# Intercept voltage of a MOSFET with mobility degradation

A MOSFET whose saturation current follows

$$I=\frac{K V^2}{1+\theta V}$$

with gate overdrive $V$ has, at the bias overdrive $V_0$, the third-order input intercept amplitude

$$A_{\rm IP3}^2=\frac{4}{3}\,\frac{V_0}{\theta}\,(2+\theta V_0)(1+\theta V_0)^2 .$$

This page derives the formula for a PMOS transistor that acts as a gate-driven current source at the input of an amplifier. It then draws the design consequences for low $\theta$ and evaluates one stage.

## 1. Premises and conventions

**Circuit.** The source and the body of the PMOS transistor are tied to a supply rail that carries no signal. The signal drives the gate. The drain delivers its current into a node held at constant voltage, so the output quantity is the drain current.

**Current law.** The transistor stays in saturation, and its drain current does not depend on the drain voltage. The current $I$ is counted positive from source to drain. The overdrive is $V=V_{SG}-|V_{T}|$, where $V_{SG}$ is the source-to-gate voltage and $V_T$ is the constant threshold voltage. For $V>0$ the current obeys the law above, with constants $K>0$ and $\theta>0$. In this convention $K$ contains the factor $1/2$ of the square law. The factor $1/(1+\theta V)$ describes the fall of the carrier mobility with overdrive.

**No memory.** The current at each instant follows from the gate voltage at the same instant. Capacitive currents are left out.

**Signal.** Two tones of equal peak amplitude $A$ are applied to the gate:

$$v_g=A(\cos\varphi_1+\cos\varphi_2),\qquad \varphi_1=\omega_1 t,\quad \varphi_2=\omega_2 t .$$

The ratio $\omega_1/\omega_2$ is irrational, so two different integer pairs $(m,n)$ give two different values of $m\omega_1+n\omega_2$. The peak of the composite signal is twice $A$, and $A<V_0/2$ keeps the transistor on throughout the cycle.

**Intercept.** Let the output amplitude at $\omega_1$ be represented by its term proportional to $A$, and the output amplitude at $2\omega_1-\omega_2$ by its term proportional to $A^3$. The amplitude $A_{\rm IP3}$ is the value of $A$ at which these two terms, extrapolated, are equal. It is a peak voltage per tone at the gate.

## 2. Splitting the current law

The nonlinearity becomes easy to expand once the quotient is split. Define

$$u=1+\theta V ,\qquad\text{so that}\qquad V=\frac{u-1}{\theta}.$$

Inserting this into the current law gives

$$I=\frac{K}{\theta^2}\,\frac{(u-1)^2}{u}=\frac{K}{\theta^2}\left(u-2+\frac1u\right).$$

The first two terms in the bracket are linear in $V$. All distortion therefore comes from the single term $1/u$.

## 3. Power series about the bias point

Let the overdrive be $V=V_0+v$, where $v$ is its signal part, and let $u_0=1+\theta V_0$. Then $u=u_0+\theta v$, and the geometric series gives

$$\frac{1}{u_0+\theta v}=\frac{1}{u_0}\sum_{n=0}^{\infty}\left(-\frac{\theta v}{u_0}\right)^n .$$

The series converges for $\theta|v|<u_0$. This condition is met for every signal with $|v|<V_0$, because then $\theta|v|<\theta V_0<1+\theta V_0=u_0$. The premise $A<V_0/2$ thus secures both conduction and convergence.

Write the current as $I=I_0+a_1v+a_2v^2+a_3v^3+\dots$, with $I_0$ the bias current. The linear coefficient collects one contribution from $u$ and one from $1/u$:

$$a_1=\frac{K}{\theta^2}\left(\theta-\frac{\theta}{u_0^2}\right)=\frac{K}{\theta}\,\frac{u_0^2-1}{u_0^2}.$$

Since $u_0^2-1=(u_0-1)(u_0+1)=\theta V_0(2+\theta V_0)$, this becomes

$$a_1=\frac{K V_0(2+\theta V_0)}{(1+\theta V_0)^2}.$$

This is the transconductance $g_m$ in magnitude. For $n\ge2$ the term $1/u$ alone contributes:

$$a_n=(-1)^n\,\frac{K\theta^{\,n-2}}{u_0^{\,n+1}} .$$

The coefficients needed below are

$$a_2=\frac{K}{u_0^3},\qquad a_3=-\frac{K\theta}{u_0^4},\qquad a_5=-\frac{K\theta^3}{u_0^6}.$$

The sign of $a_3$ is opposite to that of $a_1$. For $\theta\to0$ the cubic coefficient vanishes while $a_2$ tends to $K$, as the square law requires.

## 4. The sign of the PMOS gate voltage

A rise of the gate voltage lowers $V_{SG}$, because the source is fixed. Hence $v=-v_g$, and the current in terms of the gate signal is

$$I=I_0-a_1v_g+a_2v_g^2-a_3v_g^3+\dots$$

Both odd coefficients change sign, so the ratio $a_1/a_3$ is unchanged. The intercept depends on the magnitude of this ratio, and the formula for a PMOS transistor is the same as for an NMOS transistor with equal $K$, $\theta$ and overdrive magnitude.

## 5. Two tones through the cubic term

With $c_1=\cos\varphi_1$ and $c_2=\cos\varphi_2$, the cube of the signal is

$$v_g^3=A^3\left(c_1^3+3c_1^2c_2+3c_1c_2^2+c_2^3\right).$$

The identity $c_1^2=\tfrac12(1+\cos2\varphi_1)$ and the product rule for cosines give

$$c_1^2c_2=\tfrac12\cos\varphi_2+\tfrac14\cos(2\varphi_1+\varphi_2)+\tfrac14\cos(2\varphi_1-\varphi_2).$$

The component at $2\omega_1-\omega_2$ comes from the term $3c_1^2c_2$, and its coefficient is $3\times\tfrac14=\tfrac34$. The quadratic term of the current produces components at zero frequency, $2\omega_1$, $2\omega_2$ and $\omega_1\pm\omega_2$. None of these coincides with $2\omega_1-\omega_2$, by the premise on the frequencies. To third order the intermodulation amplitude is therefore

$$I_{\rm IM3}=\tfrac34|a_3|A^3 .$$

The cube also returns a component at $\omega_1$. The identity $c_1^3=\tfrac34\cos\varphi_1+\tfrac14\cos3\varphi_1$ supplies $\tfrac34$, and $3c_1c_2^2$ supplies $3\times\tfrac12=\tfrac32$. The sum is $\tfrac94$. Because $a_1$ and $a_3$ have opposite signs, the amplitude at $\omega_1$ is, to third order,

$$I_{\omega_1}=a_1A-\tfrac94|a_3|A^3 .$$

The definition of the intercept uses the first of these two terms.

## 6. The intercept amplitude

Equating the linear term at $\omega_1$ to the cubic term at $2\omega_1-\omega_2$ gives

$$a_1A_{\rm IP3}=\tfrac34|a_3|A_{\rm IP3}^3
\quad\Longrightarrow\quad
A_{\rm IP3}^2=\frac43\,\frac{a_1}{|a_3|}.$$

Division by $A_{\rm IP3}$ is allowed because the intercept is the nonzero solution. Now insert the coefficients of section 3:

$$\frac{a_1}{|a_3|}=\frac{K V_0(2+\theta V_0)}{u_0^2}\,\frac{u_0^4}{K\theta}
=\frac{V_0}{\theta}(2+\theta V_0)\,u_0^2 .$$

With $u_0=1+\theta V_0$ the result is

$$\boxed{A_{\rm IP3}^2=\frac43\,\frac{V_0}{\theta}\,(2+\theta V_0)(1+\theta V_0)^2}$$

The factor $K$ has cancelled. At a fixed overdrive, a wider transistor with the same $\theta$ carries more current but has the same intercept voltage. The unit is also right: $V_0/\theta$ is a voltage squared, and the two brackets are pure numbers.

The result turns the distortion at a smaller amplitude into a simple ratio. Replacing $\tfrac34|a_3|$ by $a_1/A_{\rm IP3}^2$ gives

$$\frac{I_{\rm IM3}}{a_1A}=\left(\frac{A}{A_{\rm IP3}}\right)^2,
\qquad
I_{\omega_1}=a_1A\left[1-3\left(\frac{A}{A_{\rm IP3}}\right)^2\right].$$

In decibels the first ratio is $40\log_{10}(A/A_{\rm IP3})$, since a current ratio $r$ corresponds to $20\log_{10}r$.

## 7. What low $\theta$ does

### Limiting form

Taking the factor two out of the first bracket gives

$$A_{\rm IP3}=\sqrt{\frac{8V_0}{3\theta}}\;\sqrt{1+\frac{\theta V_0}{2}}\;(1+\theta V_0).$$

For $\theta V_0\to0$ the last two factors tend to 1, and

$$A_{\rm IP3}\to\sqrt{\frac{8V_0}{3\theta}} .$$

In this limit, halving $\theta$ raises the intercept by $\sqrt2$, and so does doubling the overdrive. Both omitted factors exceed 1 for positive $\theta V_0$, so the limiting form lies below the full result. To first order in $\theta V_0$ their product is $1+\tfrac54\theta V_0$.

### Where a smaller $\theta$ helps

At fixed overdrive, let $x=\theta V_0$ and write

$$\frac{A_{\rm IP3}^2}{V_0^2}=\frac43\,g(x),\qquad g(x)=\frac{(2+x)(1+x)^2}{x}.$$

The logarithmic derivative of $g$ is

$$\frac{g'}{g}=\frac{1}{2+x}+\frac{2}{1+x}-\frac1x .$$

Multiplying by the positive product $x(1+x)(2+x)$ turns the right side into

$$x(1+x)+2x(2+x)-(1+x)(2+x)=2(x^2+x-1).$$

The positive root is $x_m=(\sqrt5-1)/2$, or 0.618. The derivative is negative below it and positive above it, so $g$ has its minimum there. The low-$\theta$ side is thus $\theta V_0<x_m$: on this side a reduction of $\theta$ at fixed overdrive raises the intercept.

The minimum also bounds the intercept from below. Let $\phi=(1+\sqrt5)/2$. Then $1+x_m=\phi$ and $x_m=1/\phi$, and from $\phi^2=\phi+1$ follows $2+x_m=\phi^2$. Therefore $g(x_m)=\phi^2\,\phi^2\,\phi=\phi^5$, and

$$A_{\rm IP3}\ge V_0\sqrt{\tfrac43\phi^5},$$

where the root has the value 3.85. Two tones of amplitude $A_{\rm IP3}$ would have a peak of twice $A_{\rm IP3}$, which exceeds $V_0$ and drives the transistor out of conduction. The intercept is thus an extrapolated quantity for every choice of $\theta$ and $V_0$, and it has to be used through the ratio formulas at amplitudes with $A<V_0/2$.

The intercept has a single minimum at $\theta V_0=x_m$ and rises on both sides of it, whereas the limiting form for low $\theta$ keeps falling and separates from the full result as $\theta V_0$ grows. Both are plotted as $A_{\rm IP3}/V_0$ against $\theta V_0$, so at fixed overdrive $V_0$ the horizontal axis is a scale of $\theta$.

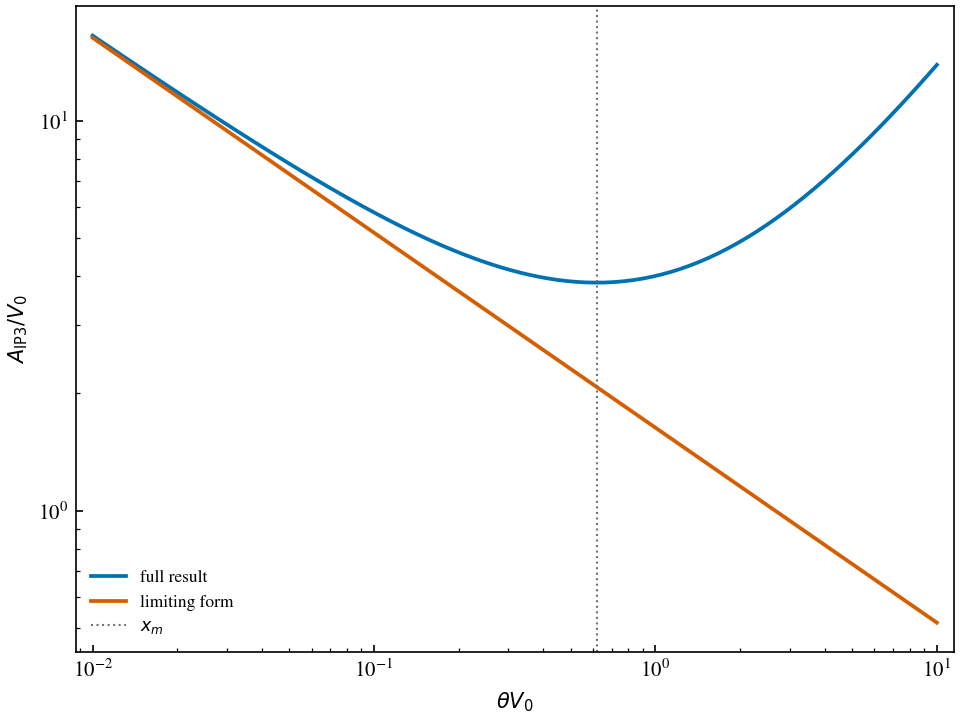

### The price in transconductance

When the bias current is fixed, a higher overdrive buys linearity at the cost of transconductance. Dividing $g_m=a_1$ by $I_0=KV_0^2/u_0$ gives

$$\frac{g_m}{I_0}=\frac{2+\theta V_0}{V_0(1+\theta V_0)} .$$

The product with the squared intercept is

$$A_{\rm IP3}^2\,\frac{g_m}{I_0}=\frac{4}{3\theta}(2+\theta V_0)^2(1+\theta V_0).$$

For $\theta V_0\to0$ the right side tends to $16/(3\theta)$, which contains no overdrive. In this limit, doubling $A_{\rm IP3}^2$ by a change of overdrive halves the transconductance per unit of bias current. A lower $\theta$ relaxes the exchange in inverse proportion.

## 8. The next term in the intermodulation

The fifth-order coefficient shows how the intermodulation current departs from its cubic law as $A$ grows. Write each cosine as half the sum of two exponentials. The fifth power of $c_1+c_2$ then contains $e^{i(2\varphi_1-\varphi_2)}$ in two ways:

- Three factors $e^{i\varphi_1}$, one $e^{-i\varphi_1}$ and one $e^{-i\varphi_2}$ can be ordered in $5!/3!=20$ ways.
- Two factors $e^{i\varphi_1}$, one $e^{i\varphi_2}$ and two $e^{-i\varphi_2}$ can be ordered in $5!/(2!\,2!)=30$ ways.

The exponential has the coefficient $50/2^5$. Its complex conjugate has the same one, so the cosine at $2\omega_1-\omega_2$ has the coefficient $2\times50/32=25/8$. The fourth-order term of the current contributes nothing, since an even power produces even values of $|m|+|n|$.

The coefficients $a_3$ and $a_5$ have the same sign, and $a_5/a_3=\theta^2/u_0^2$. The two contributions add:

$$I_{\rm IM3}=\tfrac34|a_3|A^3\left[1+\frac{25}{6}\left(\frac{\theta A}{u_0}\right)^2+\dots\right],$$

where $\tfrac{25}{8}\big/\tfrac34=\tfrac{25}{6}$. 

## 9. Illustration: a PMOS current-source input stage

Consider a model stage biased at $I_0=$ 0.1 mA and driven by two tones of 50 mV peak each. The transistor has the assumed parameters $K=$ 2 mA/V² and $\theta=$ 0.1 V⁻¹. All results below belong to this model.

**Overdrive.** The current law at the bias point is a quadratic equation, $KV_0^2-\theta I_0V_0-I_0=0$. Its positive root is

$$V_0=\frac12\,\frac{\theta I_0+\sqrt{(\theta I_0)^2+4KI_0}}{K},$$

which gives $V_0=$ 0.226 V. The composite peak of 0.100 V is smaller, so the transistor stays on. The product $\theta V_0$ is 0.0226, which lies on the low-$\theta$ side of the minimum in section 7.

**Transconductance.** The formula for $a_1$ gives $g_m=$ 0.875 mA/V.

**Intercept.** Inserting $V_0$ and $\theta$ into the boxed result gives

$$A_{\rm IP3}^2=6.377\ \mathrm{V^2},\qquad A_{\rm IP3}=2.53\ \mathrm{V}.$$

This is a peak value per tone; the corresponding rms value is 1.79 V. The limiting form $\sqrt{8V_0/(3\theta)}$ gives 2.46 V, which is lower, as section 7 requires.

**Distortion at the applied amplitude.** The ratio of the cubic intermodulation term to the linear term is $(A/A_{\rm IP3})^2=$ 3.92 × 10⁻⁴, or -68.1 dB.

**Check against the unexpanded law.** The intermodulation amplitude can also be obtained by Fourier integration of the full current law. For this check alone the frequencies are set in the ratio $\omega_1:\omega_2=5:6$, with $2\omega_1-\omega_2$ at the fourth harmonic of the common period. The next combination that falls on this harmonic is $-4\omega_1+4\omega_2$, which is of eighth order. The amplitudes are:

| Calculation | $I_{\rm IM3}$ in nA |
|---|---|
| Cubic term | 17.1458 |
| Cubic and fifth-order terms | 17.1475 |
| Fourier integral of the full law | 17.1475 |

The last two entries agree to within one part in a million. For this stage, the intercept amplitude at the gate is 2.53 V peak per tone.